# Spin-dependent recombination at Pb0 centres: thermal polarization and spin pairs

## Problem

A gated silicon diode with Pb0 interface centres is biased at its DCIV peak and irradiated at 9.5 GHz and 300 K. Find the resonant change of the recombination rate when it arises (i) from thermal spin polarization and (ii) from spin pairs. Give the scaling of each answer, the leading corrections, the crossovers and the values for the diode.

**Model and conventions.**

1. Each centre is modelled with a neutral state of spin 1/2 and a negative state of spin 0. An electron and a neutral centre form a pair at total rate $G$.
2. A pair dissociates at rate $d$ from every spin state. A pair in the pure singlet recombines, in addition, at rate $r$. Triplets do not recombine.
3. The spins of a new pair are uncorrelated. Each has Boltzmann polarization of magnitude $P=\tanh x$ with $x=g\mu_BB/2kT$ and a common $g$.
4. The two Larmor angular frequencies differ by $\delta$, and exchange and dipolar coupling are zero. Until part (f), $\delta\to\infty$ relative to $r$ and $d$.
5. Spin relaxation transfers pairs between parallel and antiparallel states at rate $s$ in each direction. Resonant irradiation of one spin adds an incoherent transfer rate $w$. Saturation means $w\to\infty$.
6. The signal is $\Delta=(R_{on}-R_{off})/R_{off}$ at fixed $G$, where $R$ is the rate of recombination.

The diode is given the assumed values $r=$ 2 × 10⁶ s⁻¹, $d=$ 10⁶ s⁻¹, $s=$ 10⁵ s⁻¹, $g=$ 2 and a difference of g-factors $\Delta g=$ 0.005. All results that use them are results of the model.

## (a) Dimensional analysis

The pair equations are linear in the populations, with $G$ as their source. Hence $R$ is proportional to $G$, and $G$ cancels from $\Delta$. The remaining quantities are five rates, $r,d,s,w,\delta$, and two energies, $g\mu_BB$ and $kT$. Dividing the rates by $d$ and forming the ratio of the energies gives

$$\Delta=\Phi\!\left(\frac rd,\frac sd,\frac wd,\frac\delta d,x\right).$$

The field enters through $x$ and through $\delta$. With $w,\delta\to\infty$, $s=0$ and $x\to0$, one ratio remains, $r/d$. The pair signal is then a function of $r/d$ and contains no field.

## (b) Polarization and pair signals from one calculation

For large $\delta$ the spin states of a pair are $\uparrow\uparrow,\downarrow\downarrow,\uparrow\downarrow,\downarrow\uparrow$. Each antiparallel state is half singlet, so it recombines at rate $r/2$. Parallel states have no singlet part.

With both spins polarized in the same direction, the antiparallel fraction of new pairs is

$$2\,\frac{1+P}{2}\,\frac{1-P}{2}=\frac{1-P^2}{2}.$$

Without irradiation and relaxation, each antiparallel pair recombines with probability $(r/2)/(r/2+d)$. Therefore

$$\frac{R_{off}}{G}=\frac{1-P^2}{2}\,\frac{r}{r+2d}.$$

At saturation, flips of one spin equalize $\uparrow\uparrow$ with $\downarrow\uparrow$, and $\downarrow\downarrow$ with $\uparrow\downarrow$. Every pair then has the mean recombination rate $r/4$, whatever its initial polarization:

$$\frac{R_{on}}{G}=\frac{r/4}{r/4+d}=\frac{r}{r+4d}.$$

Define $\Delta_0=r/(r+4d)$. Since $1+\Delta_0=2(r+2d)/(r+4d)$ and $1/(1-P^2)=\cosh^2x$, the quotient of the two rates is

$$\boxed{1+\Delta=(1+\Delta_0)\cosh^2x,\qquad \Delta_0=\frac{r}{r+4d}.}$$

**Polarization limit, $r/d\to0$.** Here $\Delta_0\to0$ and

$$\Delta_{pol}=\sinh^2x=x^2+\frac{x^4}{3}+\dots$$

Relative to the saturated rate, the change is $(R_{on}-R_{off})/R_{on}=\tanh^2x\le x^2$. Thus $x^2$ is an upper bound with this normalization, and the leading term with normalization to $R_{off}$.

**Pair limit, $x\to0$.** Here $\Delta\to\Delta_0$. The first field correction follows from the boxed law:

$$\Delta=\Delta_0+(1+\Delta_0)x^2+O(x^4).$$

Both signals are positive: saturation raises the number of antiparallel pairs in each case.

## (c) Small and large values of $r/d$ and $x$

**Slow recombination, $r\ll4d$.** Expansion of $\Delta_0$ gives

$$\Delta_0=\frac{r}{4d}\left(1-\frac{r}{4d}+\dots\right).$$

Most pairs dissociate before they recombine, so the populations without irradiation stay close to those of new pairs.

**Fast recombination, $r\gg4d$.** In the same way,

$$\Delta_0=1-\frac{4d}{r}+\dots$$

Without irradiation the antiparallel half recombines and the parallel half dissociates. Saturation opens the recombination path to the second half, and $R$ doubles. The crossover, $\Delta_0=1/2$, lies at $r=4d$.

**Large polarization, $x\gg1$.** Since $\cosh^2x=(e^{2x}+2+e^{-2x})/4$,

$$\Delta_{pol}=\frac{e^{2x}}{4}-\frac12+\dots,\qquad \tanh^2x=1-4e^{-2x}+\dots$$

The first expression grows because $R_{off}$ tends to zero. The crossover $\Delta_{pol}=1$ lies at $x=\operatorname{arsinh}1$, where $\tanh^2x=1/2$.

**Equal pair and polarization signals.** Setting $\Delta_0=\sinh^2x$ gives, for $\sinh x<1$,

$$\left(\frac rd\right)_\times=\frac{4\sinh^2x}{1-\sinh^2x}\simeq4x^2 .$$

Above this ratio the pair term is the larger one.

## (d) Finite irradiation and spin relaxation

Take $x\to0$ and let $N_p,N_a$ be the numbers of parallel and antiparallel pairs. With $W=s+w$, the steady state obeys

$$\frac G2=(d+W)N_p-WN_a,\qquad \frac G2=\left(d+\frac r2+W\right)N_a-WN_p .$$

Elimination of $N_p$ gives

$$\frac RG=\frac{r}{2}\frac{N_a}{G}=\frac{r(d+2W)}{2\left[d(r+2d)+W(r+4d)\right]} .$$

Form the quotient of this rate at $W=s+w$ and at $W=s$, and subtract 1. The terms without $w$ cancel in the numerator. The coefficient of $w$ there is $2d(r+2d)-d(r+4d)=rd$. Hence

$$\boxed{\Delta=\frac{\Delta_0}{1+2s/d}\;\frac{w}{w+w_h},\qquad w_h=s+d\,\frac{r+2d}{r+4d}.}$$

**Irradiation.** For $w\ll w_h$ the last factor is $(w/w_h)(1-w/w_h+\dots)$. For $w\gg w_h$ it is $1-w_h/w+\dots$. The crossover is $w=w_h$, where half of the saturated signal is reached. For $s=0$, $w_h$ rises from $d/2$ at $r\ll d$ to $d$ at $r\gg d$.

**Relaxation at saturation.** The two regimes are

$$\Delta=\Delta_0\left(1-\frac{2s}{d}+\dots\right)\ (2s\ll d),\qquad \Delta=\Delta_0\,\frac{d}{2s}\left(1-\frac{d}{2s}+\dots\right)\ (2s\gg d).$$

The crossover is $s=d/2$. Relaxation transfers parallel pairs to antiparallel states without irradiation, which removes the contrast.

**Order of limits.** If $s=0$ is set first, $d\to0$ gives $\Delta\to1$. At fixed $s>0$, $d\to0$ gives $\Delta\simeq d/2s\to0$. A maximum therefore lies between small and large $d$. Write

$$\frac1\Delta=\frac{(r+4d)(d+2s)}{rd}=\frac1r\left(r+8s+4d+\frac{2rs}{d}\right).$$

The sum of the last two terms is smallest when they are equal, so

$$d_*=\sqrt{\frac{rs}{2}},\qquad \Delta_*=\frac{1}{\left(1+\sqrt{8s/r}\right)^2}.$$

A pair signal near 1 thus requires $8s\ll r$ as well as a suitable $d$.

## (e) Return to the polarization law for fast relaxation

The previous part gives zero signal for $s\to\infty$ because it sets $x\to0$. Now keep $x$ and let relaxation hold each pair in its thermal spin state. The antiparallel fraction stays at $(1-P^2)/2$, and the mean recombination rate is $(1-P^2)r/4$:

$$\frac{R_{off}}G=\frac{(1-P^2)r}{(1-P^2)r+4d}.$$

Let $w$ also exceed $s$ without limit, so that $R_{on}/G=r/(r+4d)$. Then

$$\Delta_\infty=\frac{4d}{r+4d}\,\frac{P^2}{1-P^2}=(1-\Delta_0)\sinh^2x .$$

This is the polarization signal, reduced by the factor $1-\Delta_0$. The asymptotes $\Delta_0d/2s$ and $\Delta_\infty$ intersect at

$$s_\times=\frac{r}{8\sinh^2x}.$$

The dissociation rate has cancelled from this crossover.

## (f) How far the pair signal is independent of field

Let $\delta$ be finite, with $x\to0$ and $s=0$. In the basis $(S,T_0)$ the Hamiltonian is $H=(\hbar\delta/2)\sigma_x$. With $\mathcal P_S$ the projector on the singlet, the steady state satisfies

$$0=-\frac i\hbar[H,\rho]-\frac r2\{\mathcal P_S,\rho\}-d\rho+\frac G4\mathbf 1 .$$

Write $\rho_{ST}=iv$ with real $v$. The coherence equation gives $v=\delta(n_S-n_T)/(r+2d)$. The populations are then coupled by the rate $\kappa=\delta^2/(r+2d)$:

$$(r+d+\kappa)n_S-\kappa n_T=\frac G4,\qquad (d+\kappa)n_T-\kappa n_S=\frac G4 .$$

Their solution is

$$n_S=\frac G4\,\frac{d+2\kappa}{d(r+d)+\delta^2},\qquad R_{off}=rn_S .$$

For the irradiated state assume complete randomization over all four spin states, so $R_{on}=Gr/(r+4d)$ as before. The quotient becomes

$$\boxed{1+\Delta=(1+\Delta_0)\left[1+\frac{rd/2}{\delta^2+d(r+2d)/2}\right].}$$

**Large $\delta$.** The bracket is $1+rd/2\delta^2+\dots$, and $\Delta_0$ is recovered.

**Small $\delta$.** Expansion of the same expression gives

$$1+\Delta=\frac{4(r+d)}{r+4d}\left[1-\frac{r\delta^2}{d(r+d)(r+2d)}+\dots\right],$$

so $\Delta\to3r/(r+4d)$. The factor 3 appears because the eigenstates may now be taken as one pure singlet and three triplets. Randomization at $\delta=0$ requires a drive that acts differently on the two spins. A drive that acts equally on both spins conserves total spin and does not connect the singlet to the triplets.

**Crossover.** The second term in the bracket falls to half its value at $\delta=0$ when $\delta^2=d(r+2d)/2$. If the difference of Larmor frequencies comes from the g-factors, $\delta=\Delta g\,\mu_BB/\hbar$, and the crossover field is

$$B_\delta=\frac{\hbar}{\Delta g\,\mu_B}\sqrt{\frac{d(r+2d)}{2}} .$$

Field independence therefore holds to leading order for $B\gg B_\delta$ and $(1+\Delta_0)x^2\ll\Delta_0$. The corrections scale as $B^{-2}$ on the low-field side and as $B^2$ on the high-field side.

Over what range of fields is the pair signal of the diode nearly constant? The plot shows the saturated $\Delta$ against $B$ at 300 K and $s=0$, with $r=$ 2 × 10⁶ s⁻¹, $d=$ 10⁶ s⁻¹, $g=$ 2 and $\Delta g=$ 0.005 for the pair curves, and the polarization signal for $r/d\to0$ with the same $g$. The two pair curves share a plateau at $\Delta_0=$ 0.333, which contains the resonance field of the diode and lies between the fall around $B_\delta$ and the rise from thermal polarization at the highest fields.

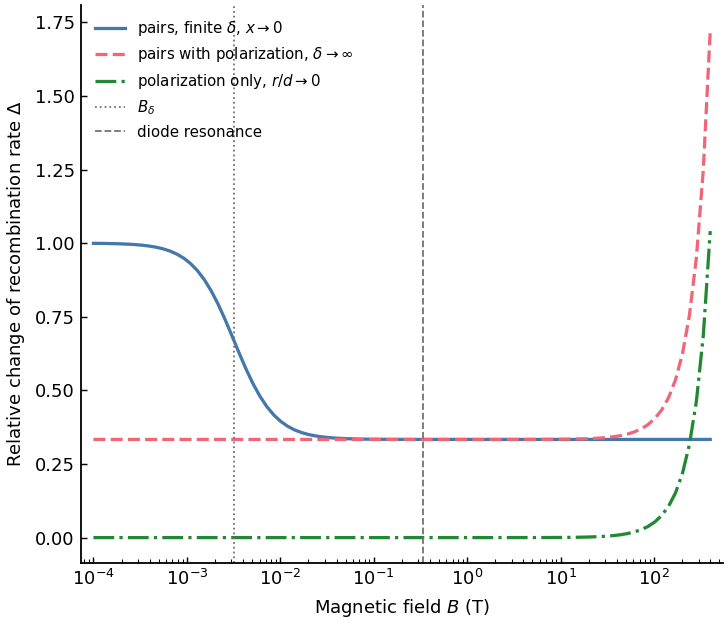

## (g) From the recombination rate to the DCIV current

Let $A_n$ be the rate of completed electron capture per neutral centre, and $A_p$ the rate of hole capture per negative centre. Carrier emission is omitted, $A_p$ is independent of spin, and the fraction of centres held in pairs tends to zero. Then $A_n$ is the pair formation rate per neutral centre times $R/G$, and resonance multiplies it by $1+\Delta$.

If $f$ is the neutral fraction, the steady state has $fA_n=(1-f)A_p$. The current per centre is

$$I=q\,\frac{A_nA_p}{A_n+A_p}.$$

At fixed junction bias the surface product $np$ is taken as fixed while the gate changes $n/p$. With $A_n\propto n$ and $A_p\propto p$, the numerator is constant. The current peaks where $A_n+A_p$ is least, which is at $A_n=A_p$.

For a general ratio $\alpha=A_n/A_p$ without irradiation, and with $n$ and $p$ unchanged by resonance,

$$\frac{\Delta I}{I}=\frac{\Delta}{1+\alpha(1+\Delta)}.$$

- For $\alpha(1+\Delta)\ll1$, electron capture limits the current, and $\Delta I/I=\Delta[1-\alpha(1+\Delta)+\dots]$.
- For $\alpha(1+\Delta)\gg1$, hole capture limits it, and $\Delta I/I\simeq\Delta/[\alpha(1+\Delta)]$.
- The crossover, where half of $\Delta$ is transferred, is $\alpha=1/(1+\Delta)$.

At the DCIV peak, $\alpha=1$ and

$$\boxed{\frac{\Delta I}{I}=\frac{\Delta}{2+\Delta}=\frac\Delta2-\frac{\Delta^2}{4}+\dots}$$

The pair limit $\Delta=1$ gives a current change of 1/3. If the gate is retuned to the new peak during irradiation, the peak current scales as $\sqrt{A_nA_p}/2$. Its relative change is then $\sqrt{1+\Delta}-1=\Delta/2-\Delta^2/8+\dots$

## (h) Values for the diode

The resonance condition $h\nu=g\mu_BB$ gives $B=$ 0.339 T. It also gives $x=h\nu/2kT=$ 7.60 × 10⁻⁴, which does not depend on the assumed $g$.

| Quantity | Expression | Value |
|---|---|---|
| Polarization signal | $\sinh^2x$ | 5.77 × 10⁻⁷ |
| Pair signal, $s=0$ | $\Delta_0$ | 0.333 |
| Pair signal with relaxation | $\Delta_0/(1+2s/d)$ | 0.278 |
| Current change, polarization | $\Delta/(2+\Delta)$ | 2.89 × 10⁻⁷ |
| Current change, pairs with relaxation | $\Delta/(2+\Delta)$ | 0.122 |
| Half-saturation rate | $w_h$ | 7.67 × 10⁵ s⁻¹ |
| Best dissociation rate at these $r,s$ | $d_*$ | 3.16 × 10⁵ s⁻¹ |
| Largest pair signal at these $r,s$ | $\Delta_*$ | 0.375 |

With relaxation included, the pair signal exceeds the polarization signal by a factor of 4.81 × 10⁵. The crossovers are:

- **Equal signals at $s=0$:** $r/d=$ 2.31 × 10⁻⁶.
- **Fast relaxation:** $s_\times=$ 4.33 × 10¹¹ s⁻¹.
- **Strong polarization, by field at 300 K:** $B=$ 394 T.
- **Strong polarization, by temperature at 9.5 GHz:** $T=$ 0.259 K.
- **Loss of the large-$\delta$ limit:** $B_\delta=$ 3.22 mT.

At the resonance field, the finite-$\delta$ term in the bracket of part (f) is 4.49 × 10⁻⁵. It exceeds $\sinh^2x$, so for these assumed parameters the finite difference of Larmor frequencies is the larger of the two separate field corrections to $\Delta_0$.

**Final answer.** For uncorrelated, uncoupled spins at saturation with $r/d\to0$, the polarization signal is $\sinh^2x$, which is $\simeq(g\mu_BB/2kT)^2$ for $x\ll1$. The saturated pair signal without relaxation is $r/(r+4d)$, independent of field to leading order for $B\gg B_\delta$ and $(1+\Delta_0)x^2\ll\Delta_0$. At the DCIV peak, either signal $\Delta$ changes the current by $\Delta/(2+\Delta)$.